# Contact field in a trench MOS barrier Schottky diode: $W^2/8$ or $W^2/2$ in the screening length?

## Question

I am modelling the reverse-biased mesa of a trench MOS barrier Schottky diode, of the kind made in n-type 4H-SiC with SiO$_2$ on the trench sidewalls. The mesa has full width $W$ = 1.5 µm, the trench depth is $d$ = 2 µm, the sidewall oxide is $t$ = 0.1 µm thick, and the donor density is $N$ = 10¹⁶ cm$^{-3}$. The vertical field at the mesa bottom is set to $E_b$ = 150 V/µm. For the relative permittivities I assume the round model values 10 for the semiconductor and 4 for the oxide.

I want the field $E_c$ at the centre of the Schottky contact, using a parabolic lateral potential. My notes contain two versions of the screening length. They share the oxide term $\varepsilon_s tW/(2\varepsilon_{ox})$ in $\lambda^2$, but one adds $W^2/8$ to it and the other $W^2/2$. Which one follows from the parabola, and how much does the choice change $E_c$?

## Answer

The term is $W^2/8$. With it, your model mesa has $E_c$ = 28.4 V/µm. With $W^2/2$ the result is 70.3 V/µm, too large by a factor of 2.47. The version with $W^2/2$ comes from using the full mesa width where the half width belongs.

### Premises and conventions

- The coordinate $x$ runs across the mesa from its centre, so the sidewalls are at $x=\pm W/2$. The coordinate $y$ runs down from the Schottky contact at $y=0$ to the mesa bottom at $y=d$.
- The mesa is fully depleted and its donors are fully ionised, so the charge density is $+qN$, with $q>0$ the elementary charge. I abbreviate $g=qN/\varepsilon_s$. Here $\varepsilon_s$ and $\varepsilon_{ox}$ are absolute permittivities.
- The contact surface and the trench electrode share the potential $\phi=0$. This premise excludes a work-function offset between them.
- The oxide and its interface carry no charge, and the oxide field is lateral and uniform across the thickness $t$.
- The vertical field is counted positive when it points up towards the contact: $E=\partial\phi/\partial y$. Thus $E_c=\partial\phi/\partial y$ at $(0,0)$ and $E_b=\partial\phi/\partial y$ at $(0,d)$.
- The lateral profile is a parabola at every depth, and Poisson's equation is imposed on the centre line $x=0$.

### A wrong attempt

**This derivation is wrong, and so is its final number.** Its screening length is called $\lambda_w$ to keep it apart from the correct $\lambda$.

Write the potential as

$$\phi(x,y)=\phi_c(y)-\tfrac12 k(y)\,x^2, \tag{1}$$

where $\phi_c$ is the potential on the centre line and $k$ is the lateral curvature. The lateral field is $-\partial\phi/\partial x=kx$, which equals $kW/2$ at the right-hand sidewall. If $\phi_s$ is the potential of that sidewall, the oxide field is $\phi_s/t$. Continuity of the normal displacement then gives

$$\varepsilon_s\frac{kW}{2}=\varepsilon_{ox}\frac{\phi_s}{t}
\quad\Rightarrow\quad
\phi_s=\frac{\varepsilon_s tW}{2\varepsilon_{ox}}\,k. \tag{2}$$

The mesa has width $W$, so the attempt inserts $x=W$ in the parabola to get the drop from the centre to the sidewall:

$$\phi_c-\phi_s=\tfrac12 kW^2. \qquad\text{(wrong)} \tag{3}$$

Adding (2) and (3) gives $\phi_c=k\lambda_w^2$ with

$$\lambda_w^2=\frac{W^2}{2}+\frac{\varepsilon_s tW}{2\varepsilon_{ox}}. \qquad\text{(wrong)} \tag{4}$$

On the centre line, Poisson's equation reads $\phi_c''-k=-g$. Replacing $k$ by $\phi_c/\lambda_w^2$ gives

$$\phi_c''-\frac{\phi_c}{\lambda_w^2}=-g,\qquad \phi_c(0)=0,\qquad \phi_c'(d)=E_b. \tag{5}$$

The solution of (5) is

$$\phi_c(y)=g\lambda_w^2\left[1-\frac{\cosh\big((d-y)/\lambda_w\big)}{\cosh(d/\lambda_w)}\right]
+\lambda_wE_b\,\frac{\sinh(y/\lambda_w)}{\cosh(d/\lambda_w)}. \tag{6}$$

Its slope at $y=0$ is the attempted contact field,

$$E_{c,w}=g\lambda_w\tanh\frac{d}{\lambda_w}+\frac{E_b}{\cosh(d/\lambda_w)}. \qquad\text{(wrong length)} \tag{7}$$

For the model mesa, $\lambda_w$ = 1.15 µm and $E_{c,w}$ = 70.3 V/µm. Both values are wrong.

### The symptom

Make the trench very deep and look halfway down. Setting $y=d/2$ in (6) and letting $d\to\infty$ removes both terms with hyperbolic functions, because each falls as $e^{-d/(2\lambda_w)}$. The attempt therefore predicts the centre potential

$$\phi_c\to g\lambda_w^2,$$

which is 23.7 V for the given width, oxide and doping.

The same quantity follows without a screening length. In an infinitely long mesa the potential depends on $x$ alone, and Poisson's equation becomes $\phi_{xx}=-g$. By symmetry the lateral field vanishes at the centre, so it is $gx$. Its value at the sidewall is $gW/2$, and the oxide therefore drops $\varepsilon_s t\,gW/(2\varepsilon_{ox})$. Integrating the field from the centre to the sidewall adds the drop in the semiconductor:

$$\phi_c=\frac{\varepsilon_s tW}{2\varepsilon_{ox}}\,g+\int_0^{W/2}gx\,dx
=g\left(\frac{\varepsilon_s tW}{2\varepsilon_{ox}}+\frac{W^2}{8}\right). \tag{8}$$

This gives 8.48 V. In this limit the profile is a parabola by Poisson's equation itself, so the parabolic approximation cannot explain the disagreement. The oxide terms agree, and the mismatch sits entirely in the term with $W^2$, which the attempt has made four times too large.

A different limit lets the slip through. If the screening length tends to infinity at fixed $d$, then (7) tends to $gd+E_b$, the field of a planar diode with the same charge above the plane $y=d$. The screening length has dropped out of that expression, so the planar limit cannot tell $W^2/2$ from $W^2/8$.

### The faulty line

The fault is in line (3). The lines before it already contradict it. By (1) the lateral field rises linearly from zero at the centre to $kW/2$ at the sidewall, and the path between them has length $W/2$. The potential drop cannot exceed the largest field times the path length:

$$\phi_c-\phi_s\le\frac{kW}{2}\cdot\frac{W}{2}=\frac{kW^2}{4}.$$

Line (3) claims $kW^2/2$, twice this upper bound. It evaluates the parabola at $x=W$, a point outside the mesa, although $x$ is measured from the centre. Line (2) uses the sidewall position $x=W/2$ correctly, which is why the oxide term survives the slip.

### The mended derivation

Keep (1) and (2), and evaluate the parabola at the sidewall:

$$\phi_c-\phi_s=\tfrac12 k\left(\frac W2\right)^2=\frac{kW^2}{8}. \tag{9}$$

Adding $\phi_s$ from (2) gives

$$\phi_c=k\lambda^2,\qquad
\boxed{\lambda^2=\frac{W^2}{8}+\frac{\varepsilon_s tW}{2\varepsilon_{ox}}}. \tag{10}$$

Poisson's equation on the centre line now reads

$$\phi_c''-\frac{\phi_c}{\lambda^2}=-g. \tag{11}$$

A particular solution is the constant $g\lambda^2$. The general solution is

$$\phi_c=g\lambda^2+A\cosh\frac y\lambda+B\sinh\frac y\lambda.$$

The contact condition $\phi_c(0)=0$ requires $A=-g\lambda^2$. The condition at the mesa bottom, $\phi_c'(d)=E_b$, becomes

$$-g\lambda\sinh\frac d\lambda+\frac B\lambda\cosh\frac d\lambda=E_b.$$

The slope at the contact is $\phi_c'(0)=B/\lambda$. Solving the last equation for it gives

$$\boxed{E_c=\frac{qN\lambda}{\varepsilon_s}\tanh\frac d\lambda+\frac{E_b}{\cosh(d/\lambda)}}. \tag{12}$$

The first term is the field of the donor charge that the trench electrode leaves to the contact. The second is the part of the bottom field that reaches the contact. Both terms have the same sign, since donor charge and bottom field both direct the field up towards the contact.

### Size of the error

The two lengths give these values for the model mesa:

| Quantity | Correct, $W^2/8$ | Wrong, $W^2/2$ |
|---|---:|---:|
| Screening length (µm) | 0.685 | 1.15 |
| Donor term (V/µm) | 12.3 | 19.5 |
| Bottom-field term (V/µm) | 16.1 | 50.8 |
| Contact field (V/µm) | 28.4 | 70.3 |

The slip adds 41.9 V/µm to the contact field. It multiplies the donor term by 1.58 and the bottom-field term by 3.15. The larger factor belongs to the bottom field, whose transmission $1/\cosh(d/\lambda)$ contains the screening length in the argument of a hyperbolic cosine.

The sign of the error does not depend on these inputs, provided $E_b\ge0$. With $v=d/\lambda$ the field is

$$E_c=gd\,\frac{\tanh v}{v}+\frac{E_b}{\cosh v},\qquad
\frac{d}{dv}\frac{\tanh v}{v}=\frac{v-\sinh v\cosh v}{v^2\cosh^2v}<0 .$$

The inequality holds for $v>0$ because $\sinh v>v$ and $\cosh v>1$. The second term of $E_c$ does not increase with $v$ either. An overestimated $\lambda$ lowers $v$ and so overestimates the contact field.

The slip also distorts the choice of trench depth. Hold $E_b$ fixed and ask at which depth the wrong formula gives the field that (12) gives at $d$ = 2 µm. The answer is 4.19 µm, or 2.10 times the depth that the correct length requires.

How deep must the trench be for a given contact field, according to each screening length? The plot shows the contact field from (12) and (7) against $d$, with $W$ = 1.5 µm, $t$ = 0.1 µm, $N$ = 10¹⁶ cm$^{-3}$, $E_b$ = 150 V/µm and relative permittivities of 10 for the semiconductor and 4 for the oxide. Both curves start at $E_b$ for $d=0$, but the correct one meets the horizontal line at 2 µm and the wrong one only at 4.19 µm.

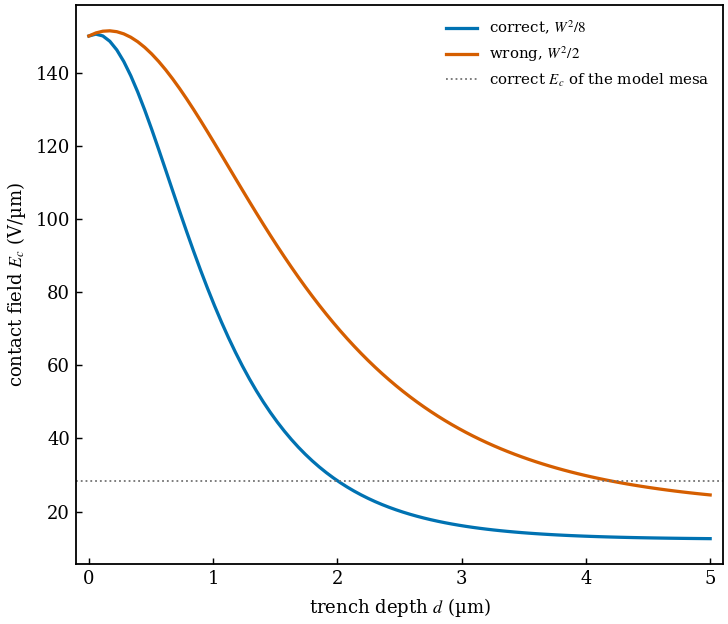

### A check without the parabola

The same boundary-value problem can be solved without assuming a lateral shape. Keep the premises on charge, electrodes and oxide, and let the vertical field equal $E_b$ across the whole mesa bottom. The sidewall condition $\varepsilon_s\,\partial\phi/\partial x=-\varepsilon_{ox}\phi/t$ at $x=W/2$ selects the even modes $\cos(2u_nx/W)$ with

$$u_n\tan u_n=\frac{\varepsilon_{ox}W}{2\varepsilon_s t},\qquad u_n>0. \tag{13}$$

These modes are orthogonal and complete for even functions on the mesa width, by Sturm–Liouville theory. The constant 1 has the expansion coefficients

$$c_n=\frac{\int_0^1\cos(u_ns)\,ds}{\int_0^1\cos^2(u_ns)\,ds}
=\frac{2\sin u_n}{u_n+\sin u_n\cos u_n}. \tag{14}$$

The amplitude of each mode obeys an equation of the form (11), with $\lambda$ replaced by $\ell_n=W/(2u_n)$ and with $g$ and $E_b$ multiplied by $c_n$. Result (12) therefore applies mode by mode, and at the contact centre every cosine equals 1:

$$E_c^{(2D)}=\sum_n c_n\left[g\ell_n\tanh\frac{d}{\ell_n}+\frac{E_b}{\cosh(d/\ell_n)}\right]. \tag{15}$$

The first eight terms sum to 27.9 V/µm. The parabolic result with $W^2/8$ lies 1.7 % above this sum, while the result with $W^2/2$ lies 152 % above it.